# The Hellinger–Toeplitz theorem by two routes

## Conventions and statement

I work in a complex Hilbert space $\mathcal H$. The inner product $\langle\varphi,\psi\rangle$ is linear in its second argument, and $\|\psi\|^2=\langle\psi,\psi\rangle$. The Cauchy–Schwarz inequality, $|\langle\varphi,\psi\rangle|\le\|\varphi\|\,\|\psi\|$, makes the inner product continuous in each argument. Completeness implies that a series $\sum_k x_k$ with $\sum_k\|x_k\|<\infty$ converges in $\mathcal H$, and that the norm of its sum is at most $\sum_k\|x_k\|$.

An operator $A$ is a linear map from a subspace $D(A)$, its domain, into $\mathcal H$. I need four properties that it may have.

- It is **symmetric** if $\langle\varphi,A\psi\rangle=\langle A\varphi,\psi\rangle$ for all $\varphi,\psi\in D(A)$.
- It is **bounded** if $\|A\psi\|\le C\|\psi\|$ for some constant $C$ and all $\psi\in D(A)$. The least such constant is the norm $\|A\|$.
- It is **closed** if $\psi_j\in D(A)$, $\psi_j\to\psi$ and $A\psi_j\to\eta$ together imply $\psi\in D(A)$ and $A\psi=\eta$. This says that its graph, the set of pairs $(\psi,A\psi)$, is closed in $\mathcal H\oplus\mathcal H$.
- It is **self-adjoint** if it is symmetric, its domain is dense, and any two vectors $\psi,\eta$ with $\langle A\varphi,\psi\rangle=\langle\varphi,\eta\rangle$ for all $\varphi\in D(A)$ satisfy $\psi\in D(A)$ and $A\psi=\eta$.

I take an observable to be a self-adjoint operator. In the two proofs I divide $A$ by a fixed unit, so that it is dimensionless.

**Theorem.** If $A$ is symmetric and $D(A)=\mathcal H$, then $A$ is bounded.

## Route 1: closed graph and Baire category

### Step 1. The graph is closed

Suppose that $\psi_j\to\psi$ and $A\psi_j\to\eta$. The vector $A\psi$ exists because the domain is all of $\mathcal H$, and I have to identify it with $\eta$. For any $\varphi\in\mathcal H$,

$$
\langle\varphi,\eta\rangle=\lim_j\langle\varphi,A\psi_j\rangle=\lim_j\langle A\varphi,\psi_j\rangle=\langle A\varphi,\psi\rangle=\langle\varphi,A\psi\rangle. \tag{1}
$$

The first and third equalities are continuity of the inner product, and the second and fourth are symmetry. Choosing $\varphi=\eta-A\psi$ gives $\|\eta-A\psi\|^2=0$. Hence $A$ is closed.

Closedness identifies the limit of $A\psi_j$ once that limit is known to exist. To get a bound on $A\psi$, I therefore need a sequence tending to $\psi$ whose images converge to a vector of controlled length. The next two steps build one.

### Step 2. Every vector can be approximated by vectors with controlled images

For $n=1,2,\dots$ define

$$
K_n=\{\psi\in D(A):\ \|A\psi\|\le n\}.
$$

Every vector has an image of finite norm, so the sets $K_n$ cover $\mathcal H$, and so do their closures $\overline{K_n}$. Baire's theorem states that if a nonempty complete metric space is a countable union of closed sets, at least one of them contains a ball. Thus there are an integer $N$, a centre $\psi_*$ and a radius $r>0$ such that $\psi_*+\xi\in\overline{K_N}$ whenever $\|\xi\|\le r$.

I move this ball to the origin. For $\|\xi\|\le r$ there are sequences $p_j$ and $p'_j$ in $K_N$ with $p_j\to\psi_*+\xi$ and $p'_j\to\psi_*-\xi$. Their half difference tends to $\xi$, and it lies in $K_N$ because

$$
\left\|A\,\frac{p_j-p'_j}{2}\right\|\le\frac{N+N}{2}=N.
$$

So $\overline{K_N}$ contains the closed ball of radius $r$ about zero.

Now take any $\xi\ne0$ and any $\delta>0$. The vector $r\xi/\|\xi\|$ lies in that ball, so some $p\in K_N$ is within $\delta r/\|\xi\|$ of it. The rescaled vector $\chi=\|\xi\|\,p/r$ then satisfies

$$
\|\xi-\chi\|\le\delta,\qquad \|A\chi\|\le C\|\xi\|,\qquad C=\frac Nr. \tag{2}
$$

For $\xi=0$ the choice $\chi=0$ does the same. The constant $C$ depends on neither $\xi$ nor $\delta$.

### Step 3. Successive approximation gives the bound

Fix a unit vector $\psi$ and a number $q$ with $0<q<1$. I start from the remainder $\xi_0=\psi$. Given a remainder with $\|\xi_k\|\le q^k$, I apply (2) with $\delta=q^{k+1}$ to obtain $\chi_k$, and I set $\xi_{k+1}=\xi_k-\chi_k$. By induction, for all $k\ge0$,

$$
\|\xi_k\|\le q^k,\qquad \|A\chi_k\|\le Cq^k.
$$

The partial sums telescope:

$$
\sigma_m=\sum_{k=0}^{m-1}\chi_k=\psi-\xi_m\longrightarrow\psi.
$$

Their images $A\sigma_m=\sum_{k<m}A\chi_k$ are the partial sums of a series whose norms have a finite sum. By completeness they converge to a vector $\eta$ with

$$
\|\eta\|\le C\sum_{k=0}^\infty q^k=\frac{C}{1-q}.
$$

Step 1 now gives $A\psi=\eta$, so $\|A\psi\|\le C/(1-q)$. The left side does not depend on $q$, and I let $q$ tend to zero. Since $\psi$ was an arbitrary unit vector,

$$
\|A\|\le\frac Nr<\infty. \tag{3}
$$

This proves the theorem. Steps 2 and 3 by themselves prove the closed graph theorem on $\mathcal H$: a closed operator defined everywhere is bounded.

## Route 2: construction of a vector with no image

Here I suppose that $A$ is symmetric and unbounded, and I construct a vector that cannot belong to its domain. The method is a gliding hump: a series in which the $n$th term secures a large overlap with the $n$th of a sequence of test vectors.

### Step 1. Directions of large growth

Since $A$ is unbounded, there are unit vectors $u_n\in D(A)$ with

$$
\|Au_n\|\ge4^n,\qquad n=1,2,\dots
$$

I normalise their images, $v_n=Au_n/\|Au_n\|$. For any vector $\psi$,

$$
\langle Au_n,\psi\rangle=\|Au_n\|\,\langle v_n,\psi\rangle. \tag{4}
$$

I want a single $\psi$ whose overlaps with the $v_n$ fall more slowly than $4^{-n}$. The $v_n$ need not be orthogonal, so in a series built from them I have to prevent both the earlier and the later terms from cancelling the $n$th.

### Step 2. Signs control the earlier terms

Set $\psi_0=0$ and define recursively

$$
\psi_n=\psi_{n-1}+s_n3^{-n}v_n,
$$

where $s_n=+1$ if $\operatorname{Re}\langle v_n,\psi_{n-1}\rangle\ge0$ and $s_n=-1$ otherwise. With this rule the new term adds to the real part of the overlap already present:

$$
s_n\operatorname{Re}\langle v_n,\psi_n\rangle=\left|\operatorname{Re}\langle v_n,\psi_{n-1}\rangle\right|+3^{-n}\ge3^{-n}. \tag{5}
$$

### Step 3. Geometric decay controls the later terms

The norms of the terms have the finite sum $\sum_{n\ge1}3^{-n}=1/2$. By completeness $\psi_n$ converges to a vector $\psi\in\mathcal H$, and

$$
\|\psi-\psi_n\|\le\sum_{k=n+1}^\infty3^{-k}=\tfrac12\,3^{-n}. \tag{6}
$$

By Cauchy–Schwarz, all later terms together change the overlap with the unit vector $v_n$ by at most this amount. Combining (5) and (6),

$$
|\langle v_n,\psi\rangle|\ge3^{-n}-\tfrac12\,3^{-n}=\tfrac12\,3^{-n}.
$$

Inserting this in (4) gives

$$
|\langle Au_n,\psi\rangle|\ge\tfrac12\left(\tfrac43\right)^n\qquad\text{for every }n. \tag{7}
$$

### Step 4. The contradiction

If $D(A)=\mathcal H$, then $A\psi$ is a vector of finite norm. Symmetry and Cauchy–Schwarz give

$$
|\langle Au_n,\psi\rangle|=|\langle u_n,A\psi\rangle|\le\|A\psi\|. \tag{8}
$$

The right side of (8) is independent of $n$, while the right side of (7) grows without limit. The two cannot both hold. A symmetric operator defined on all of $\mathcal H$ is therefore bounded, which proves the theorem a second time.

The numbers 3 and 4 are one admissible choice. With step lengths $\rho^n$, where $0<\rho<1$, and growth $\|Au_n\|\ge g^n$, the lower bound on the overlap becomes

$$
\rho^n-\frac{\rho^{n+1}}{1-\rho}=\rho^n\,\frac{1-2\rho}{1-\rho}.
$$

The argument goes through whenever $\rho<1/2$ and $g\rho>1$.

## What each route assumes

Both routes assume linearity, a complete space, symmetry and a domain equal to the whole space. Neither uses separability, a basis of eigenvectors or the spectral theorem. They spend the common premises at different places.

| Premise | Route 1 | Route 2 |
|---|---|---|
| Symmetry | Step 1, to close the graph | Step 4, to move $A$ onto $\psi$ |
| Whole space as domain | Step 1, for $A\psi$ and $A\varphi$ to exist; Step 2, for the $K_n$ to cover the space | Step 4, for $A\psi$ to exist |
| Completeness | Step 2, for Baire's theorem; Step 3, to sum the images | Step 3, to sum the series for $\psi$ |
| Further tool | Baire's theorem | Cauchy–Schwarz and a geometric series |
| Infinite selection | the $\chi_k$, each depending on the earlier ones | the $u_n$, chosen independently; the signs follow by rule |

**Route 1 needs closedness, and symmetry is a way to get it.** Let $A$ be any closed operator, with a domain that may be smaller than $\mathcal H$. If one of the sets $\overline{K_n}$ contained a ball, Steps 2 and 3 would put every unit vector in $D(A)$ and give the bound (3). For a closed unbounded operator, therefore, none of them contains a ball. Its domain is a countable union of nowhere dense sets, that is, a meagre subset of $\mathcal H$.

**Route 2 needs symmetry, and it makes no use of closedness.** Its first three steps work on any domain on which $A$ is unbounded. If a symmetric extension $A'$ of $A$ had the constructed $\psi$ in its domain, (8) would hold with $\|A'\psi\|$ on the right and contradict (7). So this route produces a definite vector that lies outside the domain of every symmetric extension.

Three examples show that the premises of completeness, full domain and symmetry are each needed. In all three, $\delta_n$ is the sequence with 1 in place $n$ and zeros elsewhere, and $\ell^2$ is the Hilbert space of square-summable sequences.

1. **Without completeness.** Take the inner product space of sequences with finitely many nonzero entries, and set $A\delta_n=n\delta_n$. This operator is symmetric, defined on that whole space, and unbounded. Baire's theorem is unavailable for Route 1. Route 2 with $u_n=\delta_{4^n}$ leads to $\sum_n3^{-n}\delta_{4^n}$, which has infinitely many nonzero entries and is missing from the space.
2. **Without the full domain.** Regard the same operator as acting in $\ell^2$. The space is now complete, and the operator is symmetric, densely defined and still unbounded.
3. **Without symmetry.** By Zorn's lemma, extend the $\delta_n$ to an algebraic basis of $\ell^2$, so that every vector is a finite combination of basis vectors. Set $A\delta_n=n\delta_n$ and let $A$ vanish on the other basis vectors. This operator is linear, defined everywhere and unbounded. By Route 1 it is neither closed nor symmetric.

## Consequences for observables

### An unbounded spectrum forces a proper dense domain

Let $H$ be self-adjoint, and suppose that $D(H)=\mathcal H$. The theorem makes $H$ bounded. For $|z|>\|H\|$ the series

$$
(z-H)^{-1}=\sum_{k=0}^\infty\frac{H^k}{z^{k+1}}
$$

then converges in operator norm, so the spectrum lies in $|z|\le\|H\|$. It follows that an observable with unbounded spectrum has $D(H)\ne\mathcal H$. Its domain is dense by self-adjointness, and is thus a proper dense subspace.

Such an $H$ is closed: the first three equalities of (1), taken for $\varphi\in D(H)$, give $\langle H\varphi,\psi\rangle=\langle\varphi,\eta\rangle$, and self-adjointness gives $\psi\in D(H)$ and $H\psi=\eta$. It is also unbounded on its domain. Otherwise, for any $\psi$ and any sequence $\psi_j\to\psi$ from the dense domain, the images $H\psi_j$ would form a Cauchy sequence, and closedness would put $\psi$ in the domain. By Route 1, $D(H)$ is meagre as well as dense.

### The domain in an eigenbasis

Suppose in addition that $H$ has a complete orthonormal set of eigenvectors $w_n$ with real eigenvalues $E_n$, and write $c_n=\langle w_n,\psi\rangle$. For $\psi\in D(H)$ symmetry gives $\langle w_n,H\psi\rangle=E_nc_n$, and Parseval's identity gives $\|H\psi\|^2=\sum_nE_n^2|c_n|^2$, which must be finite.

Conversely, if that sum is finite, the vector $\eta=\sum_nE_nc_nw_n$ exists. For every $\varphi\in D(H)$,

$$
\langle H\varphi,\psi\rangle=\sum_nE_n\langle\varphi,w_n\rangle\,c_n=\langle\varphi,\eta\rangle,
$$

so self-adjointness places $\psi$ in the domain. Therefore

$$
D(H)=\Big\{\psi\in\mathcal H:\ \sum_nE_n^2|c_n|^2<\infty\Big\}. \tag{9}
$$

### Normalised states of infinite mean energy

Now let $H$ be a Hamiltonian whose spectrum is bounded below and unbounded above, with or without an eigenbasis. I choose the zero of energy so that $H\ge0$. The spectral theorem for self-adjoint operators assigns a projection $P(I)$ to each energy interval $I$. By the Born rule, a unit vector $\psi$ gives a result in $I$ with probability $\mu(I)=\|P(I)\psi\|^2$, whether or not it lies in $D(H)$. I define the mean energy as

$$
\bar E=\int_0^\infty E\,d\mu(E),
$$

which is a nonnegative number or $+\infty$. In an eigenbasis it is $\sum_nE_n|c_n|^2$. For $\psi\in D(H)$ it equals $\langle\psi,H\psi\rangle$ and is at most $\|H\psi\|$.

Fix an energy $\epsilon>0$. Because the spectrum is unbounded above, I can choose disjoint bounded open intervals $I_k\subset[2^k\epsilon,\infty)$, for $k=1,2,\dots$, each of which meets the spectrum. Their projections are nonzero and mutually orthogonal. With a unit vector $y_k$ from the range of each, I form

$$
\psi=\sum_{k=1}^\infty2^{-k/2}y_k,\qquad \|\psi\|^2=\sum_{k=1}^\infty2^{-k}=1.
$$

This state has $\mu(I_k)=2^{-k}$, so each interval contributes at least $2^{-k}\cdot2^k\epsilon=\epsilon$ to the mean. Hence $\bar E=\infty$ for a normalised state, and that state lies outside $D(H)$.

## An unbounded case: a quantum well

I model confinement in a semiconductor layer by $H=-(\hbar^2/2m^*)\,d^2/dx^2$ on $0\le x\le L$, with wave functions in its domain vanishing at both walls. The assumed width is $L$ = 10 nm, and the assumed effective mass $m^*$ is 0.2 times the electron mass. The complete set of eigenfunctions and the levels are

$$
w_n(x)=\sqrt{\frac2L}\,\sin\frac{n\pi x}{L},\qquad E_n=n^2E_1,\qquad E_1=\frac{\pi^2\hbar^2}{2m^*L^2}.
$$

In this model $E_1$ = 18.8 meV. The spectrum is unbounded, so (9) is a proper subspace.

I compare three normalised states. Each is symmetric about the middle of the well, so its coefficients vanish for even $n$. For odd $n$, integrating $c_n=\int_0^Lw_n\psi\,dx$ gives the third column below. The last two columns follow from the sums over odd integers $\sum n^{-2}=\pi^2/8$ and $\sum n^{-4}=\pi^4/96$.

| State | $\psi(x)$ | $c_n$, odd $n$ | $\bar E$ | $\big(\sum E_n^2\lvert c_n\rvert^2\big)^{1/2}$ |
|---|---|---|---|---|
| Parabola | $\sqrt{30/L^5}\,x(L-x)$ | $8\sqrt{15}/(n\pi)^3$ | $10E_1/\pi^2$ | $2\sqrt{30}\,E_1/\pi^2$ |
| Tent | $\sqrt{12/L^3}\,\min(x,L-x)$ | $4\sqrt6\,\sin(n\pi/2)/(n\pi)^2$ | $12E_1/\pi^2$ | $\infty$ |
| Flat | $1/\sqrt L$ | $2\sqrt2/(n\pi)$ | $\infty$ | $\infty$ |

The parabola lies in the domain, with $\bar E$ = 19.0 meV and $\|H\psi\|$ = 20.9 meV.

The tent has the finite mean energy 22.9 meV, but every odd level adds the same amount $96E_1^2/\pi^4$ to the sum in (9). It lies outside the domain. Finite mean energy is therefore a weaker condition than membership of $D(H)$.

For the flat state every odd level adds $8E_1/\pi^2$ = 15.2 meV to the mean, which diverges. The lowest 100 odd levels carry a probability of 0.9980 and contribute 1.52 eV. Each further block of as many levels contributes that energy again, while the total probability tends to 1.

The plot below shows the square root of the sum in (9), cut off after the lowest $J$ odd levels and interpolated between whole $J$, for the three states in the well with $E_1$ = 18.8 meV. For the parabola it levels off at $\|H\psi\|$ = 20.9 meV. For the tent it grows as $J^{1/2}$, and for the flat state as $J^{3/2}$ at large $J$, so both lie outside $D(H)$ although all three curves start close together.

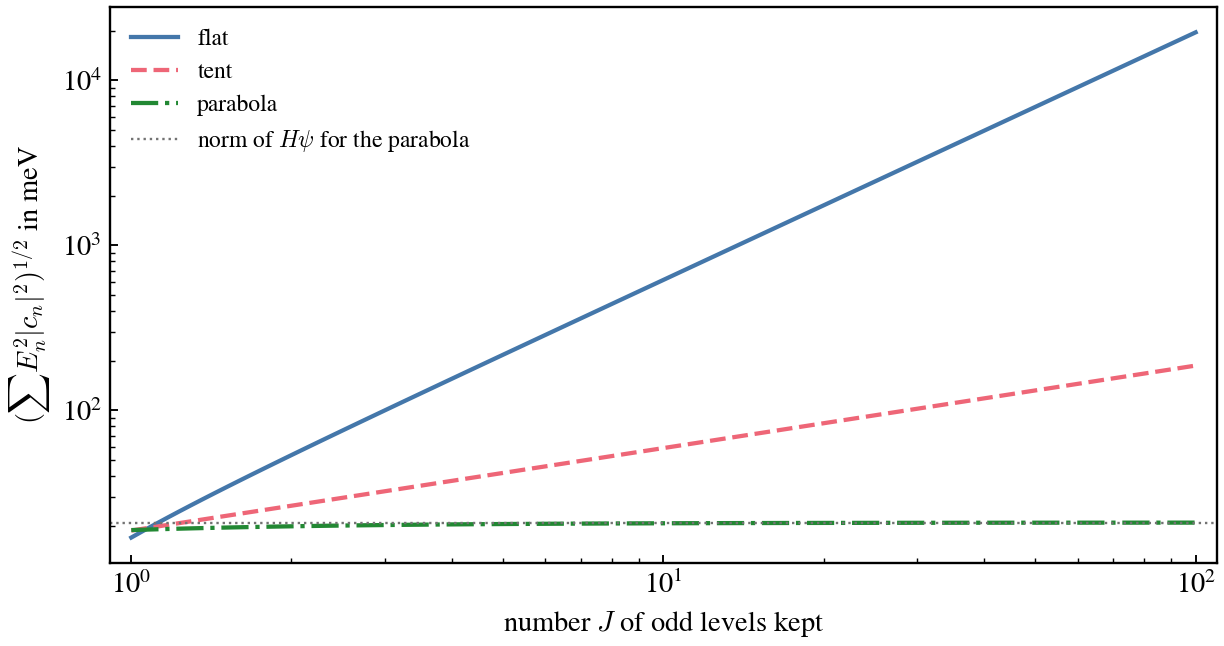

I can also carry out Route 2 on $A=H/E_1$. The choice $u_n=w_{2^n}$ gives $\|Au_n\|=4^n$ and $v_n=u_n$. These vectors are orthogonal, so every sign is $+1$ and the construction yields

$$
\psi=\sum_{n=1}^\infty3^{-n}w_{2^n},\qquad \|\psi\|^2=\frac18,\qquad \langle Au_n,\psi\rangle=\left(\frac43\right)^n,
$$

in agreement with (7). After normalisation its mean energy is $8E_1\sum_{n\ge1}(4/9)^n=32E_1/5$, or 120 meV. The sum in (9) is $8E_1^2\sum_{n\ge1}(16/9)^n$ and diverges, so the eigenbasis criterion excludes the same vector that Route 2 excludes.

## The bounded contrast: tight-binding graphene

I model a graphene channel as an infinite honeycomb lattice with one orthonormal orbital per site, zero on-site energy and a nearest-neighbour matrix element $-t$. The assumed hopping energy is $t$ = 3 eV. Each cell, labelled by integers $(n_1,n_2)$, has one site of sublattice $a$ and one of sublattice $b$. A state is a pair $\psi=(\psi_a,\psi_b)$ of square-summable arrays, with $\|\psi\|^2=\|\psi_a\|^2+\|\psi_b\|^2$.

The $a$ site of cell $(n_1,n_2)$ is bonded to the $b$ sites of the cells $(n_1,n_2)$, $(n_1-1,n_2)$ and $(n_1,n_2-1)$. With the shifts $(S_1\psi_b)(n_1,n_2)=\psi_b(n_1-1,n_2)$ and $(S_2\psi_b)(n_1,n_2)=\psi_b(n_1,n_2-1)$, the Hamiltonian is

$$
H_g=-t\begin{pmatrix}0&T\\T^\dagger&0\end{pmatrix},\qquad T=1+S_1+S_2, \tag{10}
$$

where $T^\dagger$ contains the opposite shifts. A shift relabels an array and preserves its norm, so $H_g\psi$ is square-summable for every $\psi$. Relabelling the sums in the inner product gives

$$
\langle\varphi,H_g\psi\rangle=-t\big(\langle\varphi_a,T\psi_b\rangle+\langle T\varphi_b,\psi_a\rangle\big)=\langle H_g\varphi,\psi\rangle.
$$

The premises of the theorem hold, and $H_g$ is bounded. It is also self-adjoint, since on the full domain $\langle H_g\varphi,\psi\rangle=\langle\varphi,\eta\rangle$ for all $\varphi$ forces $\eta=H_g\psi$.

### The norm

The triangle inequality gives $\|T\psi_b\|\le3\|\psi_b\|$ and $\|T^\dagger\psi_a\|\le3\|\psi_a\|$. Adding the squares gives $\|H_g\|\le3t$.

For a lower bound I take the unit vector with amplitude $1/\sqrt{2M^2}$ on every site of a patch of $M\times M$ cells and zero elsewhere. The patch has $M^2$ bonds within cells and $2M(M-1)$ bonds between cells. Each bond contributes $-2t/(2M^2)$ to the mean, so

$$
\langle\psi,H_g\psi\rangle=-t\,\frac{M^2+2M(M-1)}{M^2}=-t\left(3-\frac2M\right).
$$

The magnitude of this mean is at most $\|H_g\|$ for every $M$. Letting $M$ grow, I obtain

$$
\|H_g\|=3t, \tag{11}
$$

which is 9 eV in the model. The same two estimates bracket the norm of the finite matrix obtained by restricting (10) to the patch. Diagonalising that matrix gives the last column here.

| $M$ | $t(3-2/M)$ in eV | Norm of the patch matrix in eV |
|---|---|---|
| 2 | 6 | 6.51 |
| 4 | 7.50 | 8.16 |
| 6 | 8 | 8.58 |

### The spectrum and the states

The Fourier series $\hat\psi(\theta_1,\theta_2)=\sum\psi(n_1,n_2)\,e^{-i(n_1\theta_1+n_2\theta_2)}$ is a unitary map when the angles carry the measure $d\theta_1d\theta_2/4\pi^2$. It turns $T$ into multiplication by $f=1+e^{-i\theta_1}+e^{-i\theta_2}$. The resulting two-by-two matrix has eigenvalues

$$
E_\pm=\pm t|f|,\qquad |f|^2=3+2\cos\theta_1+2\cos\theta_2+2\cos(\theta_1-\theta_2).
$$

The continuous function $|f|$ equals 3 at the origin and vanishes at $(2\pi/3,-2\pi/3)$, so it takes every value between. The spectrum is the interval $[-3t,3t]$, in agreement with (11).

Every normalised state of this model therefore lies in the domain and obeys $|\bar E|\le\|H_g\psi\|\le3t$, with $\bar E=\langle\psi,H_g\psi\rangle$. The divergences of the tent and the flat state cannot occur. For a state confined to a single site, $H_g\psi$ has amplitude $-t$ on three neighbours, so its mean energy is zero and its energy spread is $\sqrt3\,t$ = 5.20 eV.

Finally I add a potential ramp $U$, equal to $n_1\Delta$ on both sites of cell $(n_1,n_2)$, with a nonzero real energy step $\Delta$. The operator $H_g+U$ is symmetric on states supported on finitely many sites. For a unit vector $\psi$ on one site of that cell, $U\psi$ stays on the site while $H_g\psi$ lies on its neighbours. The two are orthogonal, and

$$
\|(H_g+U)\psi\|^2=n_1^2\Delta^2+3t^2.
$$

This grows without limit with $|n_1|$. On the infinite lattice a ramp of any nonzero slope thus makes the Hamiltonian unbounded, and by the Hellinger–Toeplitz theorem it has no symmetric extension to the whole Hilbert space.